# Why does a fast-etching top layer turn an isotropic etch profile into a straight bevel?

I am modelling the etch of a dense deposited oxide in dilute HF through a window in a mask. Between the mask and the dense oxide lies a thin porous oxide. In my model both oxides etch isotropically, the dense one at a rate $v_1$ and the porous one at a higher rate $v_2$, so the porous layer is undercut ahead of the film below it.

I expected an isotropic etch to leave a circular wall centred on the mask edge. Instead I am told that the wall is a straight ramp, at an angle $\theta$ to the substrate given by $\sin\theta=v_1/v_2$. How can a process with no preferred direction produce a flat face? Why is it a sine, when "down at $v_1$, sideways at $v_2$" suggests a tangent? And is the whole wall straight, or just part of it?

---

## Answer

The advancing undercut uncovers the top of the film point by point, and each uncovered point starts its own circular etch front. The envelope of these circles is a straight line with $\sin\theta=v_1/v_2$. Your circle around the mask edge survives as an arc at the bottom of the wall, until the etch has run for a definite time beyond the clearing of the film. Here is the derivation.

### Premises

1. **Geometry.** The mask edge is long and straight, so the problem is two-dimensional. The coordinate $x$ runs parallel to the substrate, with the mask covering $x>0$. The depth $z$ is measured downward from the top of the film. The film occupies $0<z<h$ and the fast layer $-d<z<0$.
2. **Initial state.** At $t=0$ the window is open through both the mask and the fast layer. Liquid fills the region $x<0$, $z<0$.
3. **Isotropic etching.** In a short time $dt$ the liquid removes all material within a distance $v\,dt$ of any wetted point. A smooth surface therefore recedes along its normal at speed $v$, and the same rule fixes what happens at corners.
4. **Constant rates.** The speed is $v_1$ in the film and $v_2$ in the fast layer, with $v_2>v_1>0$. Neither depends on position or time. This amounts to assuming that liquid fills each cavity as it opens and that transport keeps its composition the same at every wetted surface.
5. **Inert boundaries.** The mask and the substrate do not etch, and the mask stays in place.

The wall angle is measured between the wall and the substrate plane, through the remaining film.

### Step 1: Turn the moving surface into a least-time problem

Let $T(x,z)$ be the time at which the liquid reaches the point $(x,z)$. The etched surface at time $t$ is then the curve $T=t$.

Apply premise 3 repeatedly. A point has been reached by time $t$ if and only if a chain of short steps leads to it from the initial liquid within that time, a step of length $d\ell$ taking $d\ell/v$. The arrival time is the time of the quickest chain:

$$
T(x,z)=\min_{\text{paths}}\int\frac{d\ell}{v}. \tag{1}
$$

The paths start in the initial liquid and avoid the mask and the substrate.

### Step 2: Find when the top of the film is uncovered

Take a point of the fast layer at a distance $s>0$ under the mask. Any path to it has a length of at least $s$ and a speed of at most $v_2$, so it takes at least $s/v_2$. The horizontal path through the fast layer takes just this time. The front in the fast layer is thus the vertical plane $x=v_2t$.

The top of the film in the window is wet from the start. Hence the point $(s,0)$ is uncovered at the time

$$
\tau(s)=\begin{cases}0, & s\le 0,\\ s/v_2, & s>0.\end{cases} \tag{2}
$$

### Step 3: Reduce the paths into the film to one variable

A path to a point $(x,z)$ inside the film has a last point $(s,0)$ on the plane $z=0$. The part up to that point takes at least $\tau(s)$. The remainder lies in the film, where the speed is uniform, so it is quickest when straight. Both bounds can be attained together, and (1) becomes

$$
T(x,z)=\min_s f(s),\qquad f(s)=\tau(s)+\frac{r}{v_1},\qquad r=\sqrt{(x-s)^2+z^2}. \tag{3}
$$

This is the construction with circles: at time $t$ the uncovered point $(s,0)$ has removed the film within a radius $v_1[t-\tau(s)]$ of itself, and the etched region is the union of all these discs.

### Step 4: Carry out the minimisation

**In the window, $x\le0$.** The choice $s=x$ gives both terms of $f$ their smallest values, $\tau=0$ and $r=z$. Therefore $T=z/v_1$.

**Under the mask, $x>0$.** A point with $s<0$ has the same $\tau$ as $s=0$ and lies farther away, so we can restrict the search to $s\ge0$. There

$$
f'(s)=\frac1{v_2}-\frac{x-s}{v_1r},\qquad f''(s)=\frac{z^2}{v_1r^3}>0.
$$

Because $f''>0$, a stationary point in this range is the unique minimum. The condition $f'=0$ reads

$$
\frac{x-s}{r}=\frac{v_1}{v_2}.
$$

The left side is the sine of the angle between the straight part of the path and the vertical. Since $v_1<v_2$, we can define an acute angle $\theta$ by

$$
\sin\theta=\frac{v_1}{v_2}. \tag{4}
$$

So far $\theta$ describes the direction of the quickest path. The stationary point has $r=z/\cos\theta$ and lies at

$$
s_*=x-z\tan\theta .
$$

If $x\ge z\tan\theta$, then $s_*\ge0$ is allowed. Inserting it in (3) and using $1/v_2=\sin\theta/v_1$ gives

$$
T=\frac{(x-z\tan\theta)\sin\theta}{v_1}+\frac{z}{v_1\cos\theta}
=\frac{x\sin\theta}{v_1}+\frac{z\,(1-\sin^2\theta)}{v_1\cos\theta}
=\frac{x\sin\theta+z\cos\theta}{v_1}.
$$

If $0<x<z\tan\theta$, then $s_*$ is negative. The function $f$ increases throughout $s\ge0$, and its minimum is at the end point $s=0$, below the mask edge. Collecting the three cases,

$$
v_1T(x,z)=\begin{cases}
z, & x\le0,\\
\sqrt{x^2+z^2}, & 0<x<z\tan\theta,\\
x\sin\theta+z\cos\theta, & x\ge z\tan\theta .
\end{cases} \tag{5}
$$

### Step 5: Read off the wall

Setting $T=t$ in (5) gives three pieces: a flat floor at depth $v_1t$ in the window, a circular arc of radius $v_1t$ about the origin, and the straight line

$$
z=(v_2t-x)\tan\theta . \tag{6}
$$

This line meets the top of the film at the undercut tip, $x=v_2t$. Its slope has magnitude $\tan\theta$ at every time, so the angle defined in (4) is also the angle between the wall and the substrate:

$$
\boxed{\;\sin\theta=\frac{v_1}{v_2}\;}
$$

The line and the arc join on the ray $x=z\tan\theta$, at the point

$$
J=(v_1t\sin\theta,\;v_1t\cos\theta). \tag{7}
$$

Both have the normal $(\sin\theta,\cos\theta)$ there, so they join without a kink.

This also settles the question of sine or tangent. The origin, $J$ and the undercut tip form a triangle with its right angle at $J$. The undercut $v_2t$ is the hypotenuse, and the radius $v_1t$ is the side opposite the angle $\theta$ at the tip. A tangent would result if the wall moved *vertically* at $v_1$. By premise 3 it moves *along its normal* at $v_1$, and (6) shows that its vertical speed is $v_2\tan\theta=v_1/\cos\theta$.

### Step 6: Find when the whole wall is straight

The quickest paths found above go no deeper than their end points. The substrate therefore blocks none of those that end in the film, and it simply cuts the profile (5) off at $z=h$.

The floor reaches the substrate at the clearing time

$$
t_c=\frac{h}{v_1}.
$$

At that moment $J$ is at depth $h\cos\theta$, so the wall still has a curved foot of height $h(1-\cos\theta)$. By (7), the arc has left the film when $v_1t\cos\theta=h$, that is, at

$$
t_b=\frac{h}{v_1\cos\theta}=\frac{t_c}{\sqrt{1-v_1^2/v_2^2}}. \tag{8}
$$

**The wall is a straight bevel over the full film thickness for $t\ge t_b$.** This requires a fractional overetch $(t-t_c)/t_c$ of at least $1/\cos\theta-1$.

The foot of the wall follows from putting $z=h$ in the arc or in the line:

$$
x_f=\begin{cases}\sqrt{v_1^2t^2-h^2}, & t_c\le t\le t_b,\\ v_2t-h\cot\theta, & t\ge t_b.\end{cases} \tag{9}
$$

Both expressions equal $h\tan\theta$ at $t_b$. From then on the foot and the tip move at the same speed $v_2$, and the bevel keeps the horizontal width

$$
w=v_2t-x_f=h\cot\theta=h\sqrt{\frac{v_2^2}{v_1^2}-1}. \tag{10}
$$

In the limit $v_2\to v_1$ we have $\theta\to\pi/2$ and $t_b\to\infty$. The arc then makes up the entire wall, which is the circular profile you expected.

### Step 7: See where the thinness of the top layer enters

The thickness $d$ does not appear in (5), because premise 2 opens the window through the fast layer. Suppose instead that the window is cut in the mask alone, so that the liquid starts at $z=-d$.

The quickest route to $(s,0)$ is then the straight line from the nearest point of the initial liquid, since that line lies in the faster material. It takes $d/v_2$ for $s\le0$ and $\sqrt{s^2+d^2}/v_2$ for $s>0$. For positive $s$ we have $s\le\sqrt{s^2+d^2}\le s+d$, so every uncovering time exceeds (2) by an amount between zero and $d/v_2$. The minimum in (3) inherits these bounds, and the new arrival time $T_d$ obeys

$$
T\le T_d\le T+\frac{d}{v_2}.
$$

The new wall at time $t$ thus lies between the profiles (5) for the times $t-d/v_2$ and $t$. Their straight parts are parallel, with a perpendicular separation

$$
\delta=\frac{v_1d}{v_2}=d\sin\theta. \tag{11}
$$

The bevel has the slant length $h/\sin\theta$, so the ratio of $\delta$ to that length is $(d/h)\sin^2\theta$. It tends to zero with $d/h$.

### Numerical illustration

Take a model stack with 100 nm of dense oxide under 10 nm of porous oxide, etched in dilute HF for 600 s. Assume the rates $v_1$ = 0.2 nm/s for the dense oxide and $v_2$ = 0.8 nm/s for the porous oxide. These are assumed parameters, and the results belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Bevel angle | $\arcsin(v_1/v_2)$ | 14.5° |
| Clearing time | $h/v_1$ | 500 s |
| Height of the curved foot at clearing | $h(1-\cos\theta)$ | 3.18 nm |
| Time to a fully straight wall | $h/(v_1\cos\theta)$ | 516 s |
| Overetch needed | $1/\cos\theta-1$ | 3.28 % |
| Undercut at the top when the etch ends | $v_2t$ | 480 nm |
| Position of the foot when the etch ends | $v_2t-h\cot\theta$ | 92.7 nm |

The etch time exceeds $t_b$, so the whole wall is straight. If the porous layer is not opened beforehand, (11) places the wall within 2.50 nm of this plane. With the window opened through it, the dense oxide ends in a ramp that begins 92.7 nm under the mask and rises at 14.5° over a width of 387 nm.

How does the wall develop, and how far does it depart from the circle you expected? The plot shows the surface (5) of this film, on unequal horizontal and vertical scales, at $t_c/2$, at $t_c$ and at the end of the etch (600 s): the ramp advances at a fixed slope, and the short arc at its foot is gone by the last of these times. With $v_2$ lowered to $v_1$ = 0.2 nm/s, the same etch would leave a circular wall with an undercut of only 120 nm instead of 480 nm.

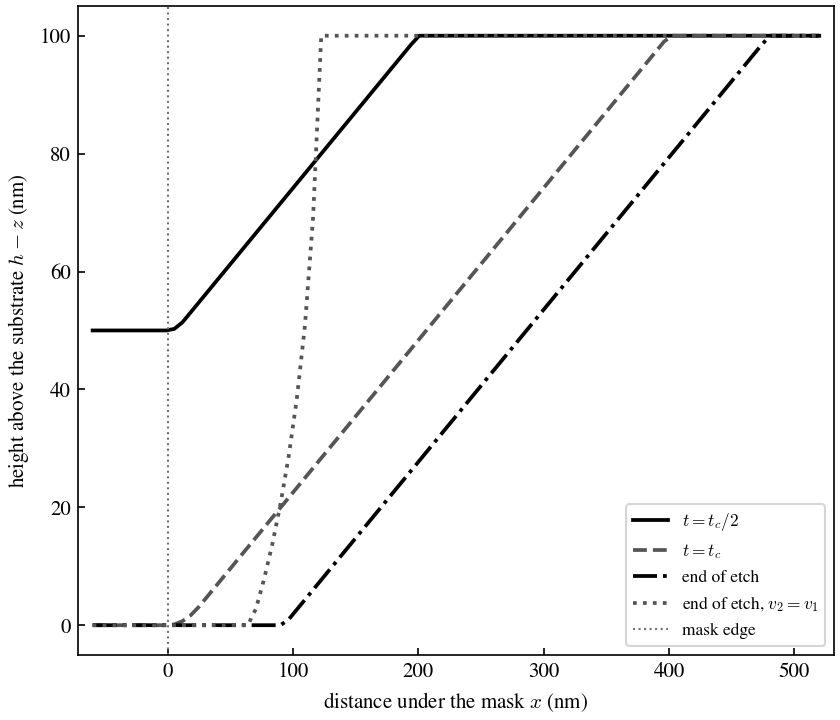

